# Occupation weights in the static density response

When a weak static potential $\delta v$ acts on independent electrons at fixed chemical potential $\mu$, it changes the density by

$$\delta\rho=\sum_{nm}w_{nm}\,\varphi_n^*\varphi_m V_{mn},\qquad w_{nm}=\frac{g_n-g_m}{\varepsilon_n-\varepsilon_m}.$$

Here $\varphi_n$ are the orbitals, $\varepsilon_n$ their energies, $g_n$ their occupations and $V_{mn}$ the matrix elements of $\delta v$. The weight $w_{nm}$ depends only on where the two levels lie on the occupation curve.

## From chord to tangent

In panel (a), which shows a Fermi–Dirac occupation, $w_{nm}$ is the slope of the chord joining two levels. The red chord falls from about 1.9 to 0.1 over 0.06 hartree, a downward slope of $1.8/0.06=30$ per hartree: the height of the red square in panel (b). As the levels approach each other, numerator and denominator vanish together and the chord becomes the dashed tangent. Degenerate levels therefore have the finite weight $g'(\varepsilon_n-\mu)$, whose magnitude at $\mu$ is $1/(2kT)$.

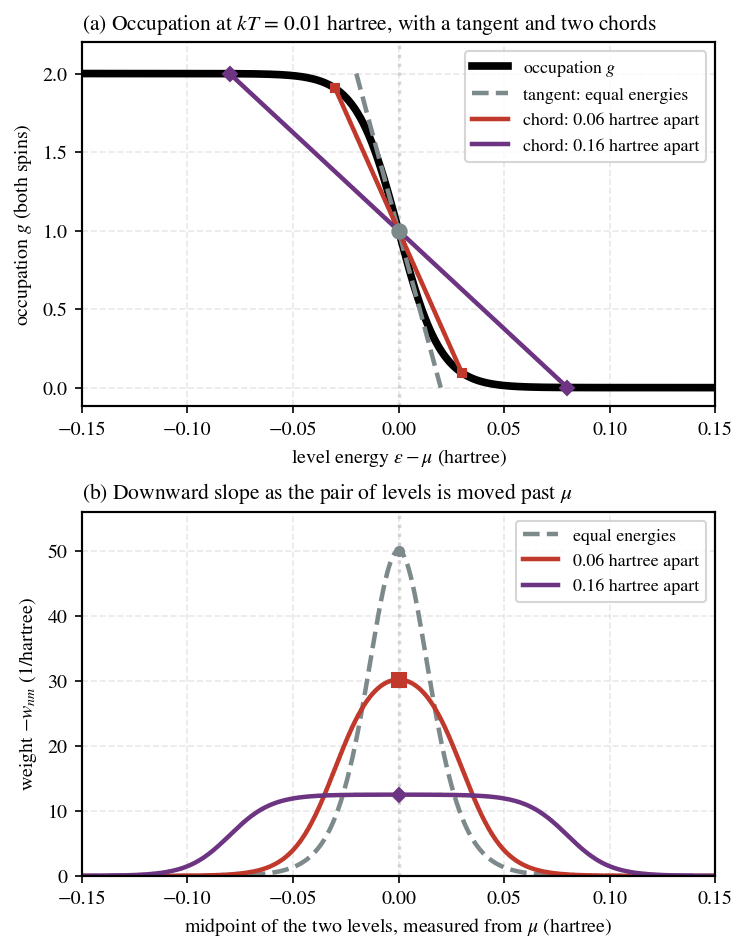

## Moving the pair past the chemical potential

Panel (b) follows each slope as the pair moves rigidly in energy. A chord's slope is the mean of the tangent slopes between its ends, so the red and purple curves are the grey curve averaged over windows of 0.06 and 0.16 hartree. Averaging lowers and broadens the peak but preserves its area. That area can be read from the purple curve: its plateau height times its width at half height equals the full drop of the black curve in (a).

The purple shoulders reach half height where one of the two levels crosses $\mu$. Between them, one level is nearly full and the other nearly empty, so the weight hardly depends on temperature. Cooling would sharpen these shoulders and leave the plateau in place, while the grey peak would grow as $1/kT$. Thermal smearing thus controls the weights of nearly degenerate pairs at $\mu$; for widely split pairs that straddle it, the energy separation does.